# The BPZ equation and the Ising four-spin function

**Premises.** Take a unitary conformal field theory on the plane, with a unique vacuum and central charge $c=\bar c=1/2$. The modes of the stress tensor $T$ obey

$$[L_m,L_n]=(m-n)L_{m+n}+\frac{c}{12}m(m^2-1)\delta_{m+n,0},\qquad L_n^\dagger=L_{-n},$$

and the barred modes form a second, commuting copy. The spin field $\sigma$ is a Hermitian primary of weights $h=\bar h=1/16$ with single-valued correlators. Write $\sigma_i=\sigma(z_i,\bar z_i)$ and $z_{ij}=z_i-z_j$, and normalise $\langle\sigma_1\sigma_2\rangle=|z_{12}|^{-1/4}$. Global conformal invariance leaves one function undetermined:

$$\langle\sigma_1\sigma_2\sigma_3\sigma_4\rangle=|z_{12}z_{34}|^{-1/4}\,G(\eta,\bar\eta),\qquad \eta=\frac{z_{12}z_{34}}{z_{13}z_{24}},\qquad 1-\eta=\frac{z_{14}z_{23}}{z_{13}z_{24}}. \tag{1}$$

The identity term in the product $\sigma_1\sigma_2$ requires $G\to1$ as $\eta\to0$.

## Problem 1. Why a state at level two vanishes

Let $|h\rangle$ be the state created by $\sigma$. Find $a$ such that $|\chi\rangle=(L_{-2}-aL_{-1}^2)|h\rangle$ is annihilated by $L_1$ and $L_2$, and show that $|\chi\rangle=0$.

**Solution.** Use $L_0|h\rangle=h|h\rangle$ and $L_n|h\rangle=0$ for $n>0$. Commuting the positive modes to the right gives

$$L_1|\chi\rangle=[3-a(4h+2)]\,L_{-1}|h\rangle,\qquad L_2|\chi\rangle=\left[4h+\frac c2-6ah\right]|h\rangle .$$

Both vanish when

$$a=\frac{3}{2(2h+1)},\qquad c=\frac{2h(5-8h)}{2h+1}.$$

*Two conditions, one free coefficient.* The second condition ties $c$ to $h$. It holds for $h=1/16$ and $c=1/2$, and then $a=4/3$.

*Where unitarity enters.* The norm is $\langle\chi|\chi\rangle=\langle h|(L_2-aL_1^2)|\chi\rangle=0$. The inner product is positive definite, so $|\chi\rangle$ is the zero vector. By the state–operator correspondence, the field $(L_{-2}-\tfrac43L_{-1}^2)\sigma$ vanishes inside correlators.

## Problem 2. From four variables to one

Turn the vanishing of $|\chi\rangle$ into an ordinary differential equation for $f=|\eta|^{-1/4}G$.

**Solution.** The conformal Ward identity reads

$$\langle T(z)\,\sigma_1\sigma_2\sigma_3\sigma_4\rangle=\sum_{j=1}^4\left[\frac{h}{(z-z_j)^2}+\frac{\partial_j}{z-z_j}\right]\langle\sigma_1\sigma_2\sigma_3\sigma_4\rangle,$$

with $\partial_j=\partial/\partial z_j$. The field $L_{-2}\sigma_1$ is the coefficient of $(z-z_1)^0$ in $T(z)\sigma_1$. The term $j=1$ consists of poles and adds nothing to that coefficient, while the other three terms are evaluated at $z=z_1$. Since $L_{-1}$ acts as $\partial_1$, we obtain the Belavin–Polyakov–Zamolodchikov (BPZ) equation

$$\left[\frac43\partial_1^2-\sum_{j=2}^4\left(\frac{h}{z_{1j}^2}+\frac{\partial_j}{z_{1j}}\right)\right]\langle\sigma_1\sigma_2\sigma_3\sigma_4\rangle=0. \tag{2}$$

*Differentiate before fixing the points.* Multiply by $|z_3|^{1/4}$ and send $z_3\to\infty$. The terms with $j=3$ fall off as $z_3^{-2}$, the cross-ratio becomes $z_{12}/z_{42}$, and the correlator becomes $W=|z_{42}|^{-1/4}f$. Take the derivatives, and afterwards put $z_2=0$, $z_4=1$, $z_1=\eta$. With primes for $\partial_\eta$ at fixed $\bar\eta$,

$$\partial_1^2W=f'',\qquad \partial_2W=2hf+(\eta-1)f',\qquad \partial_4W=-2hf-\eta f'.$$

In (2) the terms without a derivative of $f$ combine into the square $-h\,[1/\eta+1/(1-\eta)]^2f$. With $q=\eta(1-\eta)$ the result is

$$\frac43f''+\frac{1-2\eta}{q}f'-\frac{f}{16q^2}=0. \tag{3}$$

The barred algebra gives the same equation in $\bar\eta$.

## Problem 3. Why the hypergeometric functions are elementary

Reduce (3) to hypergeometric form and find two independent solutions.

**Solution.** Inserting $f\sim\eta^p$ near $\eta=0$ gives

$$\frac43p(p-1)+p-\frac1{16}=\frac43\left(p+\frac18\right)\left(p-\frac38\right)=0. \tag{4}$$

Equation (3) is unchanged by $\eta\to1-\eta$, so the same exponents occur at $\eta=1$. Remove the lower one at both points by writing $f=q^{-1/8}u$. Using $q'^2=1-4q$ and $q''=-2$, the double poles cancel and leave

$$\eta(1-\eta)u''+\left(\frac12-\eta\right)u'+\frac{u}{16}=0. \tag{5}$$

This is the hypergeometric equation with parameters $(\tfrac14,-\tfrac14;\tfrac12)$.

*The substitution that solves it.* For $\eta=\sin^2\theta$ the chain rule gives $d^2u/d\theta^2=4qu''+2q'u'$. Hence (5) is the oscillator equation $d^2u/d\theta^2+u/4=0$, with solutions

$$u_+=\cos\frac\theta2=\sqrt{\frac{1+\sqrt{1-\eta}}2}={}_2F_1\!\left(\tfrac14,-\tfrac14;\tfrac12;\eta\right),$$

$$u_-=\sin\frac\theta2=\sqrt{\frac{1-\sqrt{1-\eta}}2}=\frac{\sqrt\eta}{2}\,{}_2F_1\!\left(\tfrac14,\tfrac34;\tfrac32;\eta\right).$$

The roots are positive for $0<\eta<1$, where $0<\theta<\pi/2$. Elsewhere the functions are defined by analytic continuation.

## Problem 4. What single-valuedness fixes

Combine the holomorphic and antiholomorphic solutions into the four-spin function.

**Solution.** Equation (5) has real coefficients, so the complex conjugates $\bar u_\pm$ solve its barred copy. The general solution of both equations is

$$G=|1-\eta|^{-1/4}\,U,\qquad U=\sum_{r,s=\pm}M_{rs}\,u_r\bar u_s ,$$

with four constants $M_{rs}$. The prefactor is single-valued, so $U$ must be too. The four products $u_r\bar u_s$ are linearly independent, and loops around $0$ and $1$ generate all loops in the plane punctured at these points.

*Around $\eta=0$.* The angle $\theta=\arcsin\sqrt\eta$ changes sign. Then $u_+$ is unchanged and $u_-$ changes sign, which forces $M_{+-}=M_{-+}=0$.

*Around $\eta=1$.* Now $\pi/2-\theta=\arcsin\sqrt{1-\eta}$ changes sign, so $\theta\to\pi-\theta$. This exchanges $u_+$ and $u_-$, which forces $M_{++}=M_{--}$.

The condition $G\to1$ sets the common value to $1$. With $t=\sqrt{1-\eta}$ we have $U=\tfrac12(|1+t|+|1-t|)$, and therefore

$$U^2=\frac{2+2|t|^2+2|1-t^2|}{4}=\frac{1+|1-\eta|+|\eta|}{2}.$$

Since $U$ is positive,

$$\boxed{\langle\sigma_1\sigma_2\sigma_3\sigma_4\rangle=|z_{12}z_{34}|^{-1/4}\,|1-\eta|^{-1/4}\sqrt{\frac{1+|\eta|+|1-\eta|}{2}}} \tag{6}$$

*Crossing symmetry follows.* Inserting the cross-ratios of (1) gives

$$\langle\sigma_1\sigma_2\sigma_3\sigma_4\rangle^2=\frac{|z_{12}z_{34}|+|z_{13}z_{24}|+|z_{14}z_{23}|}{2\prod_{i<j}|z_{ij}|^{1/2}},$$

which is invariant under every permutation of the four points.

## Problem 5. Where the coefficient 1/2 comes from

Find the primaries in the product $\sigma\times\sigma$ and their coefficients. For a Hermitian scalar primary $O$ of weights $(h',h')$ with unit-normalised two-point function, define $C_{\sigma\sigma O}$ by the term $C_{\sigma\sigma O}\,|z|^{2h'-1/4}O(0)$ in $\sigma(z,\bar z)\sigma(0)$.

**Solution.** Insert a complete set of states between the pairs $(12)$ and $(34)$. The family of a primary of weights $(h',\bar h')$ contributes to $G$ a constant times $\mathcal F_{h'}(\eta)\mathcal F_{\bar h'}(\bar\eta)$. The conformal block is normalised as $\mathcal F_{h'}=\eta^{h'}(1+\dots)$, and for a scalar the constant is $C_{\sigma\sigma O}^2$.

*Why the list of families is short.* The projector onto one family commutes with all $L_n$, so each family obeys (3) separately. Its exponent $p=h'-1/8$ must solve (4), which gives $h'=0$ or $1/2$, and likewise for $\bar h'$. For orthonormal primaries of equal weights the constants are squared moduli times a common phase, so they cannot cancel. Thus $M_{+-}=M_{-+}=0$ excludes the weights $(1/2,0)$ and $(0,1/2)$.

*The normalisation of the block matters.* Because $u_-\simeq\sqrt\eta/2$ at small $\eta$, the normalised blocks are

$$\mathcal F_0=(1-\eta)^{-1/8}u_+,\qquad \mathcal F_{1/2}=2(1-\eta)^{-1/8}u_- .$$

The equal weights found in Problem 4 then mean

$$G=|\mathcal F_0|^2+\frac14|\mathcal F_{1/2}|^2. \tag{7}$$

The first term is the identity family. Call $\varepsilon$ the normalised primary of weights $(1/2,1/2)$ that appears in the product; its scaling dimension is $1$. Then

$$\boxed{\sigma\times\sigma=1+\varepsilon,\qquad C_{\sigma\sigma\varepsilon}=\frac12} \tag{8}$$

Equation (7) fixes the square of the coefficient. The positive sign is a convention that fixes the sign of $\varepsilon$.

*The central charge reappears.* Expansion gives $\mathcal F_0=1+\eta^2/64+\dots$. The linear term is missing because $L_{-1}|0\rangle=0$. The state $L_{-2}|0\rangle$ has squared norm $c/2$ and couples to each pair with strength $h$. It contributes $2h^2/c=1/64$, in agreement with the expansion.

## Problem 6. Four points on a line

Evaluate (6) for real points $x_1<x_2<x_3<x_4$, writing $x_{ij}=|x_i-x_j|$. Find the fraction of the correlator carried by the $\varepsilon$ family.

**Solution.** For this ordering $0<\eta<1$, so $|\eta|+|1-\eta|=1$ and the square root in (6) equals $1$. Hence

$$G=(1-\eta)^{-1/4},\qquad \langle\sigma_1\sigma_2\sigma_3\sigma_4\rangle=\left(\frac{x_{13}\,x_{24}}{x_{12}\,x_{23}\,x_{34}\,x_{14}}\right)^{1/4}. \tag{9}$$

*Both families are still present.* The angle $\theta$ is real, and they add as $\cos^2(\theta/2)+\sin^2(\theta/2)=1$. The fraction carried by $\varepsilon$ is $(1-\sqrt{1-\eta})/2$. For equal spacings $\eta=1/4$, so $G=(4/3)^{1/4}$, which is 1.07457, and the fraction is 0.0670.

*The linear term is a modulus.* For real $\eta<0$, equation (6) gives $G=(1-\eta)^{1/4}$. On both sides of zero, therefore, $G=1+|\eta|/4+\dots$. The term $\eta/4$ in the expansion of (9) is the contribution $C_{\sigma\sigma\varepsilon}^2\,\eta^{1/2}\bar\eta^{1/2}$ of $\varepsilon$.

## Problem 7. Spin correlators of the chain

Take the infinite transverse-field Ising chain with field equal to coupling,

$$H=-J\sum_j\left(Z_jZ_{j+1}+X_j\right),\qquad J>0,$$

where $X_j,Y_j,Z_j$ are Pauli matrices and lengths are in lattice spacings. Label the bond $(j,j+1)$ by $j$. For a finite set $S$ of $|S|$ bonds, find the ground-state average $D(S)=\langle\prod_{j\in S}Z_jZ_{j+1}\rangle$.

**Solution.** The Jordan–Wigner operators

$$\gamma_{2j}=\Big(\prod_{i<j}X_i\Big)Z_j,\qquad \gamma_{2j+1}=\Big(\prod_{i<j}X_i\Big)Y_j$$

are Hermitian and obey $\{\gamma_m,\gamma_n\}=2\delta_{mn}$. The strings cancel in $X_j=i\gamma_{2j}\gamma_{2j+1}$ and $Z_jZ_{j+1}=i\gamma_{2j+1}\gamma_{2j+2}$. With $\gamma_m=\int_{-\pi}^{\pi}\frac{dk}{2\pi}e^{ikm}\tilde\gamma_k$ and $\tilde\gamma_k^\dagger=\tilde\gamma_{-k}$,

$$H=-iJ\sum_m\gamma_m\gamma_{m+1}=J\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\sin k\;\tilde\gamma_k^\dagger\tilde\gamma_k+\text{const}.$$

The spectrum is gapless, and the ground state is annihilated by $\tilde\gamma_k$ for $0<k<\pi$. For $r\ne0$ this gives

$$\langle i\gamma_m\gamma_{m+r}\rangle=\frac i\pi\int_0^\pi e^{-ikr}\,dk=\begin{cases}2/(\pi r),& r\text{ odd},\\ 0,& r\text{ even}.\end{cases}$$

*Why a determinant appears.* Each nonzero contraction joins an odd index to an even one. Wick's theorem therefore gives a signed sum over permutations of the bonds:

$$D(S)=\det_{j,j'\in S}\frac{1}{\pi\,(j'-j+\frac12)}.$$

Now use Cauchy's formula,

$$\det\frac1{\alpha_j+\beta_{j'}}=\frac{\prod_{j<j'}(\alpha_j-\alpha_{j'})(\beta_j-\beta_{j'})}{\prod_{j,j'}(\alpha_j+\beta_{j'})},$$

with $\alpha_j=\tfrac12-j$ and $\beta_{j'}=j'$. Each bond contributes $2/\pi$ to $D(S)$, and each pair of bonds at distance $d$ contributes $-d^2/(\tfrac14-d^2)$. Thus

$$D(S)=\left(\frac2\pi\right)^{|S|}\prod_{j<j'\in S}w(j'-j),\qquad w(d)=\left(1-\frac1{4d^2}\right)^{-1}. \tag{10}$$

## Problem 8. The collinear formula on the lattice

For sites $x_1<x_2<x_3<x_4$, express the equal-time four-spin function through $g(n)=\langle Z_0Z_n\rangle$. Show that it tends to (9), up to the normalisation of the spin, when all separations grow at fixed ratios.

**Solution.** Let $S_1,S_2,S_3$ be the sets of bonds in the three successive intervals. Since $Z_j^2=1$, a product of bonds over an interval leaves the two spins at its ends. The four-spin function is therefore $D(S_1\cup S_3)$.

Let $P_{rs}$ be the product of $w$ over pairs with one bond in $S_r$ and the other in $S_s$. Equation (10) gives

$$g(x_{13})=g(x_{12})g(x_{23})P_{12},\qquad g(x_{24})=g(x_{23})g(x_{34})P_{23},$$

$$g(x_{14})=g(x_{12})g(x_{23})g(x_{34})P_{12}P_{13}P_{23},$$

and $D(S_1\cup S_3)=g(x_{12})g(x_{34})P_{13}$. Eliminating $P_{12}$ and $P_{23}$,

$$R\equiv\frac{\langle Z_{x_1}Z_{x_2}Z_{x_3}Z_{x_4}\rangle}{g(x_{12})\,g(x_{34})}=P_{13}=\frac{g(x_{14})\,g(x_{23})}{g(x_{13})\,g(x_{24})}. \tag{11}$$

This identity holds at all separations, down to neighbouring sites.

*The exponent comes from Wallis's product.* Since $\prod_{d\ge1}w(d)=\pi/2$, equation (10) implies

$$\ln\frac{g(n+1)}{g(n)}=\ln\left[\frac2\pi\prod_{d=1}^nw(d)\right]=-\sum_{d>n}\ln w(d)=-\frac1{4n}+O(n^{-2}).$$

The remainder is summable, so $g(n)\simeq A\,n^{-1/4}$ at large $n$, with a positive constant $A$. This matches the two-point function of $\sigma$ under $Z_x\to\sqrt A\,\sigma(x)$. The constant cancels in (11), and

$$R\to\left(\frac{x_{13}\,x_{24}}{x_{14}\,x_{23}}\right)^{1/4}=(1-\eta)^{-1/4},$$

which is (9).

The figure compares the exact lattice ratio (11) with the BPZ result (9), for fixed $x_{13}=x_{24}=8$ and $x_{12}=x_{34}=1,\dots,7$, so that $\eta=(x_{12}/8)^2$. Even at these short distances the points follow the curve closely, falling visibly below it only at the largest $\eta$, where the two middle spins are neighbours. The identity family alone, $|\mathcal F_0|^2$, lies well below the points, and the gap between the two curves is the contribution of the $\varepsilon$ family.

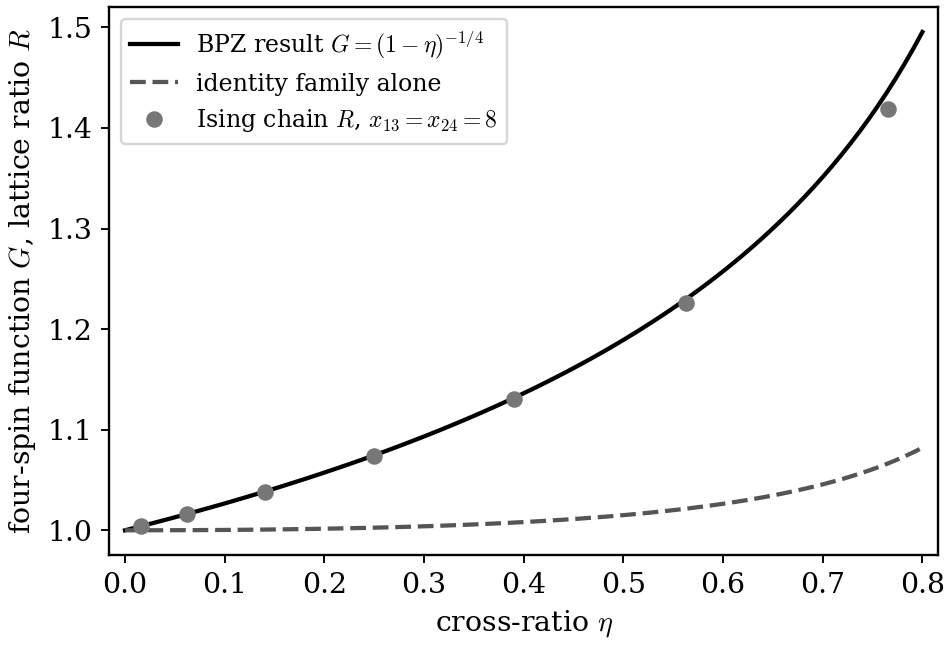

## Problem 9. The coefficient 1/2 on the lattice

Normalise the bond operator $E_m=Z_mZ_{m+1}-2/\pi$ as a field of dimension $1$, and obtain $C_{\sigma\sigma\varepsilon}$ from its correlator with two spins. Evaluate this estimate and $R$ at finite spacing.

**Solution.** By (10), $\langle E_m\rangle=0$, and for $d\ge1$

$$\langle E_mE_{m+d}\rangle=\frac4{\pi^2}\,[w(d)-1]=\frac{4}{\pi^2(4d^2-1)}\simeq\frac1{\pi^2d^2}.$$

The operator $\pi E_m$ thus has dimension $1$ and unit normalisation. Identify it with $\varepsilon$ at the bond centre, and let $x_3=m+\tfrac12$ now denote that point, with $m>x_2$.

Global conformal invariance gives $\langle\sigma_1\sigma_2\varepsilon_3\rangle/\langle\sigma_1\sigma_2\rangle=C_{\sigma\sigma\varepsilon}\,x_{12}/(x_{13}x_{23})$. The corresponding lattice estimate of the coefficient is

$$K\equiv\frac{x_{13}x_{23}}{x_{12}}\,\frac{\langle Z_{x_1}Z_{x_2}\,\pi E_m\rangle}{g(x_{12})}=\frac{2x_{13}x_{23}}{x_{12}}\left[\prod_{j=x_1}^{x_2-1}w(m-j)-1\right]. \tag{12}$$

When all separations grow at fixed ratios, the leading term of the bracket is

$$\sum_{j=x_1}^{x_2-1}\frac1{4(m-j)^2}\simeq\frac14\left(\frac1{x_{23}}-\frac1{x_{13}}\right)=\frac{x_{12}}{4x_{13}x_{23}},$$

so $K\to1/2$.

*The sign acquires a meaning.* The positive sign in (8) corresponds to taking $\varepsilon$ as the excess alignment of neighbouring spins.

For four spins at $0,\ell,2\ell,3\ell$, the distance $2\ell+n$ occurs $\ell-|n|$ times in $P_{13}$, so $R=\prod_{|n|<\ell}w(2\ell+n)^{\ell-|n|}$. For $K$, put $x_1=0$, $x_2=\ell$ and $m=2\ell$ in (12).

| Spacing $\ell$ | Four-spin ratio $R$ | Coefficient $K$ |
|---|---|---|
| 2 | 1.07221 | 0.5051 |
| 4 | 1.07394 | 0.5047 |
| 8 | 1.07441 | 0.5031 |
| 16 | 1.07453 | 0.5017 |
| $\infty$, from (9) and (8) | 1.07457 | $1/2$ |

At $\ell=16$ the four-spin ratio of the chain differs from the BPZ value by the fraction 3.7 × 10⁻⁵, and $K$ differs from $C_{\sigma\sigma\varepsilon}=1/2$ by the fraction 0.0035.